Dose for the far end of an Al₂O₃ capacitor hole: predict, then calculate

The model system is a blind cylindrical hole of depth L and fixed diameter d, to be coated by atomic layer deposition of Al₂O₃. One precursor dose must bring the wall coverage at the closed end to θₑ = 0.99. The hole has h = 4, where h² compares wall reaction with diffusion. How does the required dose change if the hole is deeper, the coverage target stricter, the sticking probability lower or the flux higher?

Premises

The walls start bare and react irreversibly, with probability b(1 − θ) per impact. K is the number of molecules taken up per wall area at saturation. The flux F at the mouth is constant, the gas profile is quasi-steady, and the floor consumes nothing. Transport is free-molecular with diffusivity D = d·v̄/3, where v̄ is the mean thermal speed.

Let x run from 0 at the mouth to 1 at the floor, let u be the gas density divided by its mouth value, and let s = bFt/K be the dimensionless dose. Primes denote d/dx. Then

u″ = h²(1 − θ)u,  ∂θ/∂s = (1 − θ)u,
u(0) = 1,  u′(1) = 0,  h² = 3bL²/d².

Step 1. Remove time

Pause: what does the first equation become when integrated over the dose?

Define y = ∫u ds, taken from 0 to s. The second equation makes the integral of (1 − θ)u equal to θ, so

y″ = h²θ,  θ = 1 − e^(−y),  y(0) = s,  y′(1) = 0.

Step 2. Bound the dose

Pause: which weight turns y″ into the difference between mouth and floor?

The weight is x. Integration by parts with y′(1) = 0 gives

s − y(1) = ∫₀¹ x y″ dx = h² ∫₀¹ xθ dx.

Here y(1) = −ln(1 − θₑ). Since y″ ≥ 0 and y′(1) = 0, y falls towards the floor, and so does θ. Hence θₑ ≤ θ ≤ 1 along the hole. With ∫₀¹ x dx = 1/2,

θₑh²/2 ≤ s + ln(1 − θₑ) ≤ h²/2.

The dose is thus a finishing part, ln[1/(1 − θₑ)], plus a transport part w = s + ln(1 − θₑ) that lies between the two bounds. Their gap is (1 − θₑ)h²/2.

For the starting hole the finishing part is 4.61 and w lies between 7.92 and 8. The dose s lies between 12.53 and 12.61.

Change 1. Double the depth

Predict: does the dose double, quadruple, or do something else?

Reasoning: h is proportional to L, so both transport bounds quadruple. The finishing part stays fixed. The dose should rise by less than a factor of four.

Calculation: s now lies between 36.29 and 36.61. The dose, and at fixed b, F and K the time, grows by a factor between 2.88 and 2.92.

Depth, expressed through h at fixed d and b, is varied in the plot, which shows the upper bound on the dose s and its two parts for θₑ = 0.99. The finishing part dominates in shallow holes and the transport part in deep ones, with the two curves crossing at h = 3.03. The starting hole lies just beyond this crossing, where the fixed finishing part still keeps the dose from quadrupling when the depth doubles.

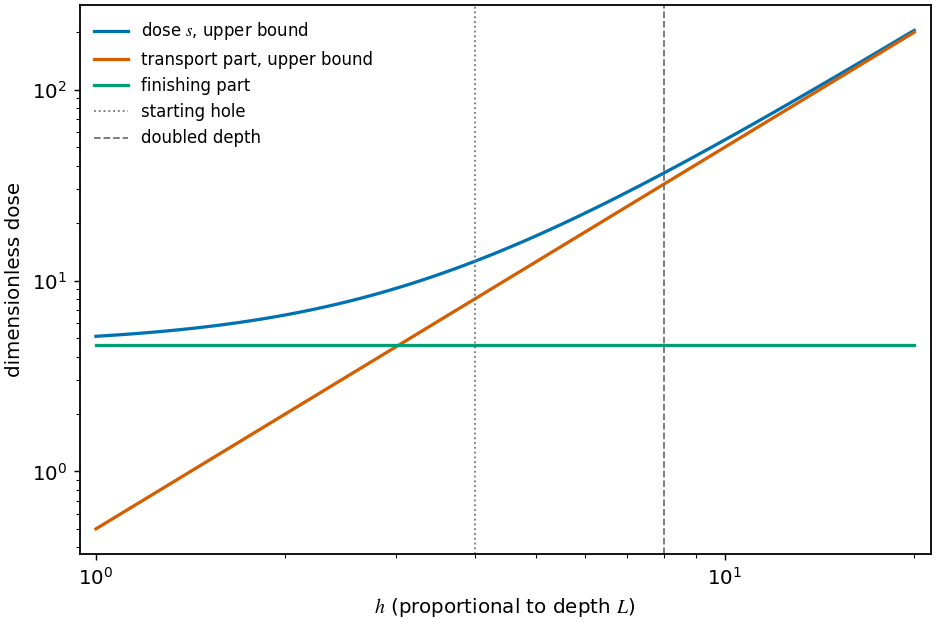

Change 2. Raise the target to θₑ = 0.999

Predict: the uncovered fraction falls tenfold. Does the dose rise tenfold?

Reasoning: the finishing part gains ln 10. The transport part stays below the same ceiling h²/2, so it can change by no more than the gap between the bounds. The dose should rise by an added amount near ln 10.

Calculation: s now lies between 14.90 and 14.91. The increase lies between 2.29 and 2.38, compared with ln 10 = 2.30.

Change 3. Halve the sticking probability

Predict: does the exposure time fall, stay the same, or double?

Reasoning: h² halves, so s falls. But t = Ks/(bF), and b has halved too. In time, the transport bounds are unchanged because h²/b is unchanged, while the finishing part doubles. The time should rise, but by less than a factor of two.

Calculation: s lies between 8.565 and 8.605. Twice these values, divided by the starting dose, give a time factor between 1.36 and 1.37.

Change 4. Double the flux

Predict: does h respond?

Reasoning and calculation: h² = 3bL²/d² does not contain F. The required s is unchanged, so t = Ks/(bF) is halved.

Check the starting case

Multiply y″ = h²(1 − e^(−y)) by y′ and integrate from the floor. With v = y − y(1) and ε = 1 − θₑ,

h = ∫₀ʷ dv / √(2[v − ε(1 − e^(−v))]).

The integrand is positive, so h increases with w at fixed θₑ. Inserting the lower bound for w gives h = 3.990; inserting the upper bound gives h = 4.010. These values enclose 4, so the required w lies between the bounds.